Chirgwin–Coulson, Löwdin and inverse-overlap weights of valence bond structures

Definitions

Let Ψ = Σ_i c_i Φ_i be a normalised state built from real, normalised, linearly independent structures Φ_i with real coefficients c_i. The overlap matrix S_ij = ⟨Φ_i|Φ_j⟩ is then symmetric and positive definite, with unit diagonal, and cᵀSc = 1. Let S^(1/2) be its positive definite square root. The Chirgwin–Coulson (CC), Löwdin (L) and inverse-overlap (inv) weights of structure i are

W_i(CC) = c_i (Sc)_i,   (1)

W_i(L) = [(S^(1/2) c)_i]²,   (2)

W_i(inv) = w_i / Σ_j w_j, with w_i = c_i²/(S⁻¹)_ii.   (3)

Result

Each set of weights sums to 1, and the Löwdin and inverse-overlap weights lie between 0 and 1. For two structures of overlap s, with |s| < 1, put Δ = c₁² − c₂². Then

W₁(CC) = 1/2 + Δ/2,   (4)

W₁(L) = 1/2 + √(1 − s²) Δ/2,   (5)

W₁(inv) = c₁²/(c₁² + c₂²) = 1/2 + Δ/[2(c₁² + c₂²)],   (6)

and W₂ = 1 − W₁ in each scheme. These formulas have three consequences.

(a) W₁(CC) is negative if and only if c₁/c₂ lies strictly between 0 and −s. At fixed s it covers the interval with end points 1/2 ± 1/[2√(1 − s²)]. Of the three kinds of weight, only CC can therefore be negative.

(b) All three schemes give the larger weight to the structure with the larger |c_i|. For s = 0 they all give W₁ = c₁².

(c) If s c₁c₂ > 0 and Δ ≠ 0, then

|W₁(L) − 1/2| < |W₁(CC) − 1/2| < |W₁(inv) − 1/2|.

Benzene has two Kekulé and three Dewar structures. In the assumed nearest-neighbour spin model defined in the last section, the total Kekulé weight of the lowest singlet is as follows, and the Dewar structures carry the remainder.

Basis | CC | Löwdin | Inverse overlap
One Kekulé sum and one Dewar sum | 0.639 | 0.562 | 0.747
Five separate structures | 0.639 | 0.534 | 0.726

Both rows describe the same state. Grouping the structures leaves the CC total unchanged and alters the other two.

First derivation: matrix algebra

For any number of structures, the weights (1) add up to cᵀSc = 1. The weights (2) add up to cᵀS^(1/2)S^(1/2)c = 1, because S^(1/2) is symmetric. The inverse of a positive definite matrix has positive diagonal elements, so the w_i are non-negative and not all zero, and the weights (3) add up to 1 by construction. Non-negative numbers with unit sum lie between 0 and 1, which bounds the weights (2) and (3).

For two structures S has rows (1, s) and (s, 1), and the normalisation reads

c₁² + c₂² + 2s c₁c₂ = 1.   (7)

Since W₁ + W₂ = 1, each scheme obeys W₁ = 1/2 + (W₁ − W₂)/2, and it is enough to find the difference of the weights.

Chirgwin–Coulson. The vector Sc has components c₁ + s c₂ and s c₁ + c₂, so

W₁(CC) = c₁² + s c₁c₂,   W₂(CC) = c₂² + s c₁c₂.

The cross term cancels in the difference, which equals Δ. This proves (4).

Löwdin. The eigenvectors of S are (1, 1)/√2 and (1, −1)/√2, with eigenvalues 1 + s and 1 − s. Taking the positive root of each eigenvalue gives a matrix S^(1/2) with rows (a, b) and (b, a), where

a = [√(1 + s) + √(1 − s)]/2,   b = [√(1 + s) − √(1 − s)]/2.

Hence

W₁(L) = (a c₁ + b c₂)²,   W₂(L) = (b c₁ + a c₂)².

Both squares contain the cross term 2ab c₁c₂, so their difference is (a² − b²)Δ. Since a² − b² = (a + b)(a − b) = √(1 − s²), this proves (5).

Inverse overlap. The matrix S⁻¹ has rows (1, −s)/(1 − s²) and (−s, 1)/(1 − s²). Its diagonal elements are equal, so w_i = (1 − s²)c_i². The common factor cancels in (3), which proves (6).

Consequences. If c₂ = 0, then W₁(CC) = 1. Otherwise put r = c₁/c₂, so that

W₁(CC) = c₂² r(r + s).

This is negative precisely when r lies between the roots 0 and −s. As c runs over all normalised states, S^(1/2)c runs over all unit vectors, and W₁(L) takes every value from 0 to 1. By (5), Δ then covers the interval with end points ±1/√(1 − s²), and (4) completes the proof of (a).

By (4) to (6), the deviations W₁ − 1/2 in the Löwdin, CC and inverse-overlap schemes are Δ/2 multiplied by the positive factors

√(1 − s²),   1,   1/(c₁² + c₂²).

All three deviations thus have the sign of Δ. For s = 0, equation (7) makes every factor 1 and gives 1/2 + Δ/2 = c₁², which proves (b). For s c₁c₂ > 0 the first factor is below 1, and by (7) the third is above 1, which proves (c).

Second derivation: plane geometry

The two structures span a Euclidean plane. Write s = cos 2γ with 0 < γ < π/2, so that sin 2γ = √(1 − s²), and take the first axis along the bisector of the structures:

Φ₁ = (cos γ, sin γ),   Φ₂ = (cos γ, −sin γ),   Ψ = (cos θ, sin θ).

The components of Ψ = c₁Φ₁ + c₂Φ₂ give c₁ + c₂ = cos θ/cos γ and c₁ − c₂ = sin θ/sin γ. Solving these two equations, and also multiplying them, yields

c₁ = sin(γ + θ)/sin 2γ,   c₂ = sin(γ − θ)/sin 2γ,   Δ = sin 2θ/sin 2γ.   (8)

Chirgwin–Coulson weight as a projection. Since (Sc)₁ = ⟨Φ₁|Ψ⟩, the weight (1) is the signed projection on Ψ of the side c₁Φ₁ of the parallelogram whose diagonal is Ψ. The projections of the two sides add up to the length of the diagonal, which is 1. The angle between Φ₁ and Ψ is θ − γ, so

W₁(CC) = sin(γ + θ) cos(θ − γ)/sin 2γ = 1/2 + sin 2θ/(2 sin 2γ).   (9)

With (8) this is (4).

Löwdin weight from the nearest orthonormal pair. Seek the orthonormal vectors χ₁, χ₂ in the plane that minimise

‖χ₁ − Φ₁‖² + ‖χ₂ − Φ₂‖² = 4 − 2G,   G = ⟨χ₁|Φ₁⟩ + ⟨χ₂|Φ₂⟩.

If χ₁ has polar angle η, then χ₂ has polar angle η − π/2 or η + π/2. The two cases give, respectively,

G = 2 cos(η − π/4) cos(π/4 − γ),   G = 2 cos(η + π/4) cos(π/4 + γ).

Now cos(π/4 − γ) is positive, and

cos²(π/4 − γ) − cos²(π/4 + γ) = sin 2γ > 0.   (10)

The largest G therefore belongs to the first case with η = π/4, and the nearest pair lies at the angles ±π/4.

To identify this pair with definition (2), form the matrix T_ij = ⟨χ_i|Φ_j⟩. Its diagonal elements are cos(π/4 − γ) and both off-diagonal elements are cos(π/4 + γ), so it is symmetric and, by (10), positive definite. Since the χ_i are an orthonormal basis, T² = TᵀT = S. The positive definite square root is unique, so T = S^(1/2) and (S^(1/2)c)_i = ⟨χ_i|Ψ⟩. Thus

W₁(L) = cos²(θ − π/4) = 1/2 + (sin 2θ)/2,

and W₂(L) = sin²(θ − π/4). Substituting sin 2θ = √(1 − s²) Δ from (8) gives (5).

Inverse-overlap weight as a distance. The vector Ω₁ = Σ_j (S⁻¹)_1j Φ_j satisfies ⟨Ω₁|Φ₁⟩ = 1 and ⟨Ω₁|Φ₂⟩ = 0. It is therefore normal to the line of Φ₂, with ⟨Ω₁|Ψ⟩ = c₁ and ⟨Ω₁|Ω₁⟩ = (S⁻¹)₁₁. It follows that w₁ = ⟨Ω₁|Ψ⟩²/⟨Ω₁|Ω₁⟩ is the squared distance of Ψ from that line, which is the least squared error in representing Ψ without Φ₁. Likewise w₂ is the squared distance of Ψ from the line of Φ₁. These distances follow from the angles:

w₁ = sin²(γ + θ),   w₂ = sin²(γ − θ).

By (8), w_i = c_i² sin² 2γ, and division by w₁ + w₂ gives (6).

Consequences. The Löwdin and inverse-overlap weights are squared lengths or ratios of them, and cannot be negative. The CC weight (9) has the extremes stated in (a) at sin 2θ = ±1. To locate its negative values, note that Ψ and −Ψ have the same weights, so for c₂ ≠ 0 one may take γ − π < θ < γ. In this interval each of the factors sin(γ + θ) and cos(θ − γ) changes sign once, from negative to positive, at θ = −γ and θ = γ − π/2 respectively. Their product is negative between these two angles. The ratio c₁/c₂ increases with θ, its derivative being sin 2γ/sin²(γ − θ), and it equals 0 and −s at the two angles. This proves (a).

All three weights W₁ exceed 1/2 precisely when sin 2θ > 0, that is, when Δ > 0. For s = 0 one has γ = π/4, and all three equal sin²(π/4 + θ) = c₁², which proves (b). For s c₁c₂ > 0 the sides c₁Φ₁ and c₂Φ₂ enclose an acute angle, so the squared diagonal, 1, exceeds c₁² + c₂². Together with sin 2γ < 1, this turns (4) to (6) into (c).

What each route assumes

Both routes take real, normalised, linearly independent structures and a normalised state with real coefficients. Neither uses a Hamiltonian, so (4) to (6) hold for trial states as well as eigenstates. Neither fixes the sign of a structure: reversing Φ₂ reverses both c₂ and s and leaves the weights unchanged.

The algebraic route uses the spectral theorem for real symmetric matrices. Linear independence enters as 1 ± s > 0. Normalisation of the structures makes the two diagonal elements of S equal, which fixes the eigenvectors at (1, ±1)/√2 and makes the factor 1 − s² cancel in (6). Its proofs of the unit sums and of the bounds on (2) and (3) hold for any number of structures.

The geometric route uses a two-dimensional real span, in which one angle specifies the state. Linear independence enters as sin 2γ ≠ 0, and normalisation of the structures places them symmetrically about their bisector. It finds the weights from a projection, a least-squares problem and two distances, without diagonalising or inverting S. The uniqueness of the positive definite square root and the vector Ω₁ serve to identify these quantities with (2) and (3).

Benzene: Kekulé and Dewar structures

Model. Assume six orthonormal orbitals on a ring, numbered 1 to 6, each holding one electron, so that a state is specified by its spin function. Assume the Hamiltonian

H = −JA,   A = P₁₂ + P₂₃ + P₃₄ + P₄₅ + P₅₆ + P₆₁,

where P_jk projects on the singlet of sites j and k, and J > 0 is an assumed coupling. The weights below belong to this model and do not depend on the size of J.

Write a bond as [jk] = (α_j β_k − β_j α_k)/√2, where α and β are the spin functions and the odd site stands first. The Kekulé and Dewar structures are

K₁ = [12][34][56],   K₂ = [16][32][54],

D₁ = [14][32][56],   D₂ = [16][52][34],   D₃ = [12][36][54].

Overlaps. Superposing two bond patterns gives n closed loops, a shared bond counting as one loop. Each loop admits two alternating spin assignments, and each spin configuration common to both structures contributes +1/8. The overlap is therefore 2ⁿ/8. It is 1/4 between the Kekulé structures, 1/4 between different Dewar structures, and 1/2 between a Kekulé and a Dewar structure.

Order the structures as K₁, K₂, D₁, D₂, D₃, and put u = (1, 1, 0, 0, 0)/√2 and v = (0, 0, 1, 1, 1)/√3. In the plane of u and v, S acts as a matrix B with

B₁₁ = 5/4,   B₂₂ = 3/2,   B₁₂ = B₂₁ = √6/2,   det B = 3/8.

On the three directions orthogonal to this plane it acts as multiplication by 3/4. The five structures are thus independent and span the five-dimensional singlet space of six spins.

Lowest singlet. For odd j, l and even k, m, expansion of the spin products gives

P_jk [jk] = [jk],   P_jk [jm][lk] = (1/2)[jk][lm].

In a Kekulé structure three ring edges are bonds, and the other three each generate a different Dewar structure. In a Dewar structure two ring edges are bonds, and the other four generate each Kekulé structure twice. With K = K₁ + K₂ and D = D₁ + D₂ + D₃,

AK_i = 3K_i + D/2,   AD_i = 2D_i + K.

The difference K₁ − K₂ has eigenvalue 3, and the two independent differences of Dewar structures have eigenvalue 2. For the remaining states,

A(K + xD) = (3 + 3x)K + (1 + 2x)D.

An eigenvector requires x(3 + 3x) = 1 + 2x, or 3x² + x − 1 = 0, and the eigenvalues are 3 + 3x = (5 ± √13)/2. The upper one is the largest of all five, so the lowest singlet is

Ψ = (K + xD)/√N,   x = (√13 − 1)/6 = 0.4343.

Here ⟨K|K⟩ = 5/2, ⟨D|D⟩ = 9/2 and ⟨K|D⟩ = 3 give N = 5/2 + 6x + 9x²/2.

Two sums as structures. Take Φ₁ = K/√(5/2) and Φ₂ = D/√(9/2). Then

s = 2/√5 = 0.894,   c₁² = 5/(2N),   c₂² = 9x²/(2N).

Using 3x² = 1 − x gives Δ = (1 + 3x/2)/(4 + 9x/2) = 1/√13. Equations (4) to (6) yield

W₁(CC) = 1/2 + 1/(2√13) = 0.639,

W₁(L) = 1/2 + 1/(2√5 √13) = 0.562,

W₁(inv) = 5/(5 + 9x²) = 0.747.

Since s c₁c₂ > 0, they stand in the order (c).

The trial state with x = −1/3 illustrates (a) for the second structure. It has N = 1, Δ = 2 and c₂/c₁ = −1/√5, which lies between 0 and −s. Its Dewar weight is −1/2 in the CC scheme, 1/2 − 1/√5 = 0.0528 in the Löwdin scheme and 1/6 in the inverse-overlap scheme.

The plot below follows the three Dewar weights W₂ = 1 − W₁ of the state (K + xD)/√N as x varies, with the two sums as structures and their overlap fixed at s = 0.894. The CC weight is negative for −2/3 < x < 0 and also rises above 1 at more negative x, whereas the other two stay between 0 and 1. All three curves meet at 1/2 where Δ = 0, and elsewhere for x > 0 the Löwdin weight lies nearest to 1/2 and the inverse-overlap weight farthest from it, as (c) requires.

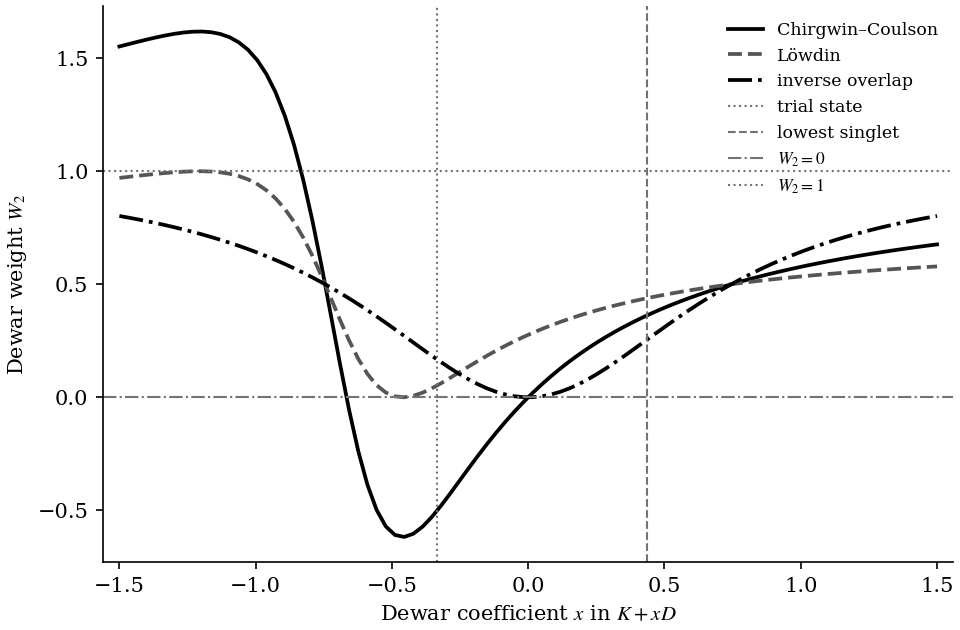

Five separate structures. The coefficient vector of the lowest singlet is c = (√2 u + √3 x v)/√N. By (1), the CC weights of any group of structures add up to the scalar product of Ψ with the part of Ψ in that group, so grouping preserves their sum. The Kekulé total is again

W_K(CC) = (5/2 + 3x)/N = 0.639.

For the Löwdin weights put δ = √(det B) = √(3/8), and let I be the unit matrix. The Cayley–Hamilton theorem gives (B + δI)² = (11/4 + 2δ)B, so B^(1/2) = (B + δI)/√(11/4 + 2δ). The Kekulé total is the square of the u component of S^(1/2)c:

W_K(L) = 2(5/4 + δ + 3x/2)²/[(11/4 + 2δ)N] = 0.534.

For the inverse-overlap weights, the diagonal elements of B⁻¹ are 4 and 10/3, and S⁻¹ acts as 4/3 on the other three directions. The diagonal elements of S⁻¹ are therefore (1/2)(4) + (1/2)(4/3) = 8/3 for a Kekulé structure and (1/3)(10/3) + (2/3)(4/3) = 2 for a Dewar structure. Equation (3) gives

W_K(inv) = (3/4)/(3/4 + 3x²/2) = 1/(1 + 2x²) = 0.726.

In this basis each Kekulé structure carries half of W_K and each Dewar structure a third of 1 − W_K. A single Dewar structure thus has weight 0.120 (CC), 0.155 (Löwdin) or 0.091 (inverse overlap).